Allowed J values of equivalent electrons jⁿ

In jj coupling, electrons are equivalent when they occupy the same subshell of a central field. They then share the principal quantum number, the orbital angular momentum ℓ and the one-electron angular momentum j, which is half an odd integer. The subshell has g = 2j + 1 orbitals, labelled by m = −j, …, j, and jⁿ means that n of them are occupied.

Angular momenta are in units of ħ. The total angular momentum is J and its projection is M. A level is a multiplet of states with M = −J, …, J, and two multiplets count as two levels even if their energies coincide. There is no external field, and the nuclear spin is left out.

Problem 1. From projections to levels

Let D(M) be the number of independent antisymmetric states of jⁿ with projection M, and N(J) the number of levels with angular momentum J. Find the total number of states, the largest J, and N in terms of D.

Stop and predict: how many states with M = 2 does a level with J = 4 supply? How many does a level with J = 1 supply?

Solution. An antisymmetric basis state is a Slater determinant, fixed by choosing n different values of m. There are C(g, n) = g!/[n!(g − n)!] choices, and each has M = Σm. The largest M, and with it the largest J, comes from the n highest values of m:

Jmax = j + (j − 1) + … + (j − n + 1) = n(g − n)/2.   (1)

The total angular momentum commutes with electron exchange and moves no electron out of the subshell, so the determinants span a set of complete multiplets. Both J and M are integers for even n and half odd integers for odd n.

A level supplies one state of projection M if J ≥ |M| and none otherwise. Thus J = 4 supplies one state with M = 2, and J = 1 supplies none. It follows that D(M) is the sum of N(J) over all J ≥ |M|. Subtracting two neighbouring sums gives

N(J) = D(J) − D(J + 1), for J ≥ 0.   (2)

The argument rests on the completeness of the multiplets, so (2) also holds for a configuration with several open subshells.

Problem 2. Two electrons

Without the Pauli principle, two angular momenta j couple to J = 0, 1, …, 2j, once each. Which of these belong to j²?

Stop and predict: the state with M = 2j has both electrons in m = j. Can J = 2j survive, and what does that suggest for J = 2j − 1?

Solution. The coupled state is

|J M⟩ = Σ ⟨j m, j m′|J M⟩ |m⟩₁|m′⟩₂,

summed over m + m′ = M. Both electrons have the same radial function, so exchanging them amounts to exchanging m and m′. The Clebsch–Gordan coefficients obey the symmetry relation

⟨j m′, j m|J M⟩ = (−1)^(2j − J) ⟨j m, j m′|J M⟩.

Since 2j is odd, the exchange factor is −1 for even J and +1 for odd J. Antisymmetry removes J = 2j and every other odd value, and leaves

j²: J = 0, 2, …, 2j − 1.   (3)

To check the number of states, put k = J/2, so that a level holds 4k + 1 states. The sum over k = 0, …, j − 1/2 is j(2j + 1), which equals C(g, 2). In particular, (3/2)² has J = 0, 2 and (5/2)² has J = 0, 2, 4.

Problem 3. Electrons and holes

Relate the levels of j^(g − n) to those of jⁿ.

Stop and predict: does (5/2)⁴ have more levels than (5/2)², or the same number?

Solution. Pair each determinant with its complement, the determinant that occupies the orbitals which the first leaves empty. The values of m in a full subshell add up to zero, so a determinant of jⁿ with projection M is paired with one of j^(g − n) with projection −M. Reversing the sign of every m turns this projection back into M.

Both steps are one-to-one, so the two configurations have the same D(M). By (2),

jⁿ and j^(2j + 1 − n) have the same N(J) for every J.   (4)

Hence (5/2)⁴ has the same three levels J = 0, 2, 4 as (5/2)². A full subshell has the single level J = 0, and a subshell with one hole has the single level J = j. This settles every occupation of j = 3/2, and every occupation of j = 5/2 except n = 3.

Problem 4. The half-filled subshell (5/2)³

Find its levels by listing determinants.

Stop and predict: equation (1) gives Jmax = 9/2. Is there also a level with J = 7/2?

Solution. Write each determinant as its three values of m, doubled and in descending order. Since D(−M) = D(M), the positive projections suffice.

M = 9/2: (5, 3, 1)
M = 7/2: (5, 3, −1)
M = 5/2: (5, 3, −3), (5, 1, −1)
M = 3/2: (5, 3, −5), (5, 1, −3), (3, 1, −1)
M = 1/2: (5, 1, −5), (5, −1, −3), (3, 1, −3)

From the top down, D = 1, 1, 2, 3, 3. By (2), a new level begins wherever D increases. The single state with M = 7/2 already belongs to J = 9/2, so there is no level with J = 7/2. Likewise the three states with M = 1/2 are taken up by the three levels that began above them. Therefore

(5/2)³: J = 3/2, 5/2, 9/2.   (5)

These levels contain 4 + 6 + 10 = 20 states, which is C(6, 3).

Problem 5. Counting with a polynomial

Find a polynomial whose coefficients are the numbers D(M) for any jⁿ, and use it to obtain the levels of (7/2)⁴.

Solution. Number the orbitals by k = j − m = 0, 1, …, g − 1. A determinant lies below the top projection by

s = Jmax − M = Σk − n(n − 1)/2.

Let G(g, n) be the sum of q^s over all choices of n different values of k, where q is a formal variable. This definition makes sense for any positive integer g. For g = 2j + 1, the coefficient of q^s is D(Jmax − s).

Stop and predict: sort the choices by whether the last orbital, k = g − 1, is empty or occupied. By how much does occupying it raise s?

The choices that leave it empty contribute G(g − 1, n). The others consist of a choice of n − 1 among the first g − 1 orbitals, plus the last one. Adding that orbital raises Σk by g − 1 and the subtracted term by n − 1, so s rises by g − n. For 0 < n < g this gives

G(g, n) = G(g − 1, n) + q^(g − n) G(g − 1, n − 1),

with G(g, 0) = G(g, g) = 1. The solution is

G(g, n) = Π (1 − q^(g − n + i))/(1 − q^i), with i = 1, …, n.   (6)

The product has the right boundary values. Inserting it in the recurrence and dividing by G(g, n) turns the right side into

[(1 − q^(g − n)) + q^(g − n)(1 − qⁿ)]/(1 − q^g) = 1,

which proves (6) by induction on g.

Stop and predict: which factor multiplying G performs the subtraction in (2)?

The factor is 1 − q. The coefficient of q^s in (1 − q)G is D(Jmax − s) − D(Jmax − s + 1), and this is N(Jmax − s) as long as s ≤ Jmax.

For (7/2)⁴ we have g = 8, n = 4 and Jmax = 8. Cancelling common factors in (6) gives

(1 − q)G(8, 4) = (1 + q³)(1 + q⁴)(1 − q⁵)(1 − q⁷)/(1 − q²).

Through order q⁸ the numerator is 1 + q³ + q⁴ − q⁵ − q⁸. Multiplying it by 1 + q² + q⁴ + … gives

(1 − q)G(8, 4) = 1 + q² + q³ + 2q⁴ + 2q⁶ + q⁸ + ….

Reading off J = 8 − s, we find

(7/2)⁴: J = 0, 2, 2, 4, 4, 5, 6, 8.   (7)

The multiplicities of these levels add up to 70, which is C(8, 4). The values 2 and 4 each occur twice, so here J and M do not suffice to label a state.

Problem 6. Changing the coupling scheme

The configuration ℓⁿ, with ℓ ≥ 1, can be classified by LS terms, with total orbital angular momentum L and total spin S. It can also be classified by subconfigurations, with a electrons in j = ℓ − 1/2 and b = n − a in j = ℓ + 1/2. Show that both schemes give the same N(J), and check this for d².

Stop and predict: does the list of one-electron projections m depend on the scheme?

Solution. In the basis of orbital and spin projections, m = mℓ + mₛ with mₛ = ±1/2. The values ±(ℓ + 1/2) occur once, and each value between them occurs twice. In the coupled basis, j = ℓ + 1/2 supplies every value once, and j = ℓ − 1/2 supplies all but the two extremes once more.

The two lists agree. Choosing n orbitals from either gives the same D(M), and (2) yields

N(J) in LS coupling = N(J) in jj coupling.   (8)

The count also holds in intermediate coupling. A rotationally invariant Hamiltonian restricted to ℓⁿ conserves J and M. For each J it is a Hermitian matrix of size N(J), independent of M, and so it gives N(J) levels whatever the strengths of its interactions.

For d², the symmetry relation of Problem 2 gives the exchange factor (−1)^L for the orbital part and −(−1)^S for the spin part. Antisymmetry requires L + S to be even. With 2S + 1 as the left superscript, the terms are ¹S, ³P, ¹D, ³F and ¹G, and each has J = |L − S|, …, L + S.

In jj coupling, the occupied orbitals of two different subshells are chosen independently. Their angular momenta J₁ and J₂ therefore couple to every J from |J₁ − J₂| to J₁ + J₂. With (3) for the equivalent pairs, the two lists are

LS: ¹S (0); ³P (0, 1, 2); ¹D (2); ³F (2, 3, 4); ¹G (4)
jj: (3/2)² (0, 2); (3/2)(5/2) (1, 2, 3, 4); (5/2)² (0, 2, 4)

Both give N = 2, 1, 3, 1, 2 for J = 0, 1, 2, 3, 4.

Problem 7. Highly charged tungsten

Model a tungsten ion, Z = 74, as a closed core 1s²2s²2p⁶3s²3p⁶ with n + 4 electrons in the 3d shell, where 0 ≤ n ≤ 6. These electrons share one radial function in the central field of the nucleus and core. They feel their mutual Coulomb repulsion and a spin–orbit interaction ζ Σ ℓ·s with ζ > 0, where s now denotes the electron spin. Other configurations are left out. Find the ground subconfiguration, defined as the one of lowest spin–orbit energy, and its allowed J values.

Stop and predict: which subshell fills first, and what does it contribute to J once it is full?

Solution. The eigenvalue of ℓ·s is [j(j + 1) − ℓ(ℓ + 1) − 3/4]/2. For ℓ = 2 this is −3/2 when j = 3/2 and +1 when j = 5/2. With a electrons in 3d₃/₂ and b in 3d₅/₂, the spin–orbit energy is

E = ζ(b − 3a/2).   (9)

Each electron moved from 3d₃/₂ to 3d₅/₂ costs 5ζ/2, so the ground subconfiguration is (3d₃/₂)⁴(3d₅/₂)ⁿ. The core and the full 3d₃/₂ subshell have J = 0, and the allowed values are those of (5/2)ⁿ. The core holds 18 electrons, so the ionic charge is 52 − n elementary charges. Equations (3), (4) and (5) complete the table.

n | charge | states | allowed J
0 | +52 | 1 | 0
1 | +51 | 6 | 5/2
2 | +50 | 15 | 0, 2, 4
3 | +49 | 20 | 3/2, 5/2, 9/2
4 | +48 | 15 | 0, 2, 4
5 | +47 | 6 | 5/2
6 | +46 | 1 | 0

Problem 8. The whole 3d⁷ configuration of W⁴⁹⁺

For n = 3, find the sizes of the Hamiltonian matrices that contain the three levels of the ground subconfiguration. Check the count in the basis of mℓ and mₛ.

Stop and predict: J = 1/2 and J = 7/2 are absent from (5/2)³. Must they be absent from 3d⁷?

Solution. There are four subconfigurations (a, b). Take the levels of each subshell from Problems 2 to 4 and couple them.

(4, 3): 0 with 3/2, 5/2, 9/2 gives J = 3/2, 5/2, 9/2
(3, 4): 3/2 with 0, 2, 4 gives J = 3/2; 1/2, 3/2, 5/2, 7/2; 5/2, 7/2, 9/2, 11/2
(2, 5): 0, 2 with 5/2 gives J = 5/2; 1/2, 3/2, 5/2, 7/2, 9/2
(1, 6): 3/2 with 0 gives J = 3/2

The missing values appear in the excited subconfigurations. For J = 1/2, 3/2, …, 11/2 the totals are N = 2, 5, 5, 3, 3, 1.

For the check, specify a determinant by its three holes, and let Λ = Σmℓ be its total orbital projection. Three holes of equal spin need three different mℓ. This gives A(Λ) = 2, 2, 1, 1 choices for |Λ| = 0, 1, 2, 3, with spin projection ±3/2. Two holes of one spin and one of the other give B(Λ) = 8, 8, 6, 4, 2, 1 choices for |Λ| = 0, …, 5, with spin projection ±1/2. Both counts vanish beyond these ranges, and

D(M) = A(M − 3/2) + A(M + 3/2) + B(M − 1/2) + B(M + 1/2).

For M = 1/2, …, 11/2 this is 19, 17, 12, 7, 4, 1. The differences (2) are again 2, 5, 5, 3, 3, 1, as (8) requires. The levels J = 3/2, 5/2 and 9/2 of the ground subconfiguration thus belong to matrices of sizes 5, 5 and 3.

Problem 9. Intermediate coupling in W⁴⁸⁺

For n = 4 the configuration is 3d⁸. Follow its J = 4 levels from LS to jj coupling. Let Δ > 0 be the Coulomb energy of the ¹G term above the ³F term. With the assumed model parameters ζ = 25 eV and Δ = 20 eV, find the weight of the ground subconfiguration in the lower level.

Stop and predict: can the J = 4 levels cross as ζ/Δ varies?

Solution. The largest projection is M = 4. Two determinants have it, so both have J = 4. Label their holes by (mℓ, mₛ).

The first has holes at (−2, −1/2) and (−1, −1/2). Its spin projection 1 is the largest possible, and its Λ = 3 is the largest for that spin projection, so it belongs to ³F₄. The second has holes at (−2, +1/2) and (−2, −1/2). Its Λ = 4 is the largest of all and requires opposite spins, so it belongs to ¹G₄. The Coulomb repulsion conserves L and S, so it is diagonal here, with elements 0 and Δ when measured from ³F.

The diagonal elements of Σ ℓ·s are the sums of mℓmₛ over occupied orbitals. This sum vanishes for a full shell, so each element is minus the sum over the holes: −3/2 and 0. The ladder part (ℓ₊s₋ + ℓ₋s₊)/2 connects the orbitals (−2, +1/2) and (−1, −1/2) with strength √(6 − 2)/2 = 1. Choosing the relative phase to make this element positive, we have

H₁₁ = −3ζ/2, H₂₂ = Δ, H₁₂ = ζ.

Stop and predict: use (9) to find the eigenvalues at Δ = 0 without diagonalising.

They are −2ζ for (a, b) = (4, 4) and ζ/2 for (3, 5). The matrix gives the same values, with eigenvectors (2, −1)/√5 and (1, 2)/√5. In this jj basis the full Hamiltonian has the elements

H′₁₁ = −2ζ + Δ/5, H′₂₂ = ζ/2 + 4Δ/5, H′₁₂ = −2Δ/5.

The separation of its two eigenvalues is

δ = √[(5ζ/2 + 3Δ/5)² + (4Δ/5)²].

It is positive, so the levels do not cross. The rotation angle θ that diagonalises H′ obeys cos 2θ = (H′₂₂ − H′₁₁)/δ, and the weight of the ground subconfiguration in the lower level is

w = cos²θ = [1 + (5ζ/2 + 3Δ/5)/δ]/2.

As ζ/Δ → 0 the lower level becomes ³F₄ and w → 4/5. As Δ/ζ → 0 it becomes the J = 4 level of (3d₃/₂)⁴(3d₅/₂)⁴ and w → 1. With the assumed parameters, the model ion has its two J = 4 levels 76.2 eV apart, and the ground subconfiguration has the weight w = 0.989 in the lower one.

How quickly do the two J = 4 levels pass from LS to jj coupling? The plot shows their energies against ζ/Δ, measured from the ³F term in units of the fixed Δ, together with the straight lines H′₁₁ and H′₂₂ of the pure subconfigurations (4, 4) and (3, 5). The levels start as ³F₄ and ¹G₄, move steadily apart without crossing, and already lie close to these lines at the assumed ratio ζ/Δ = 1.25.

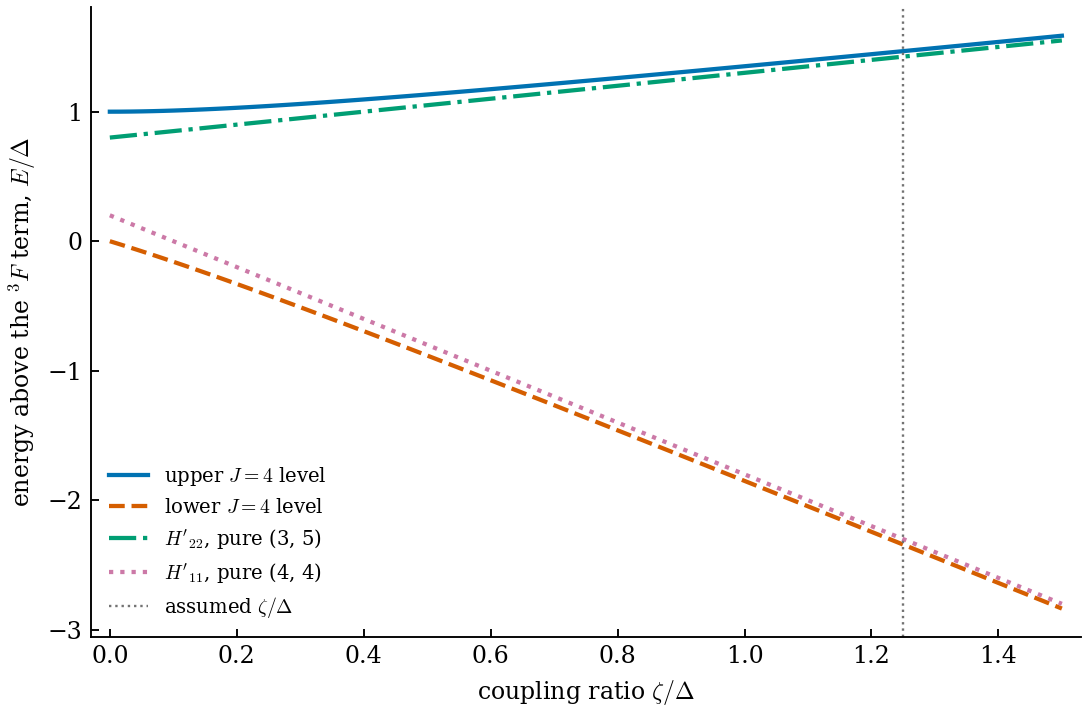

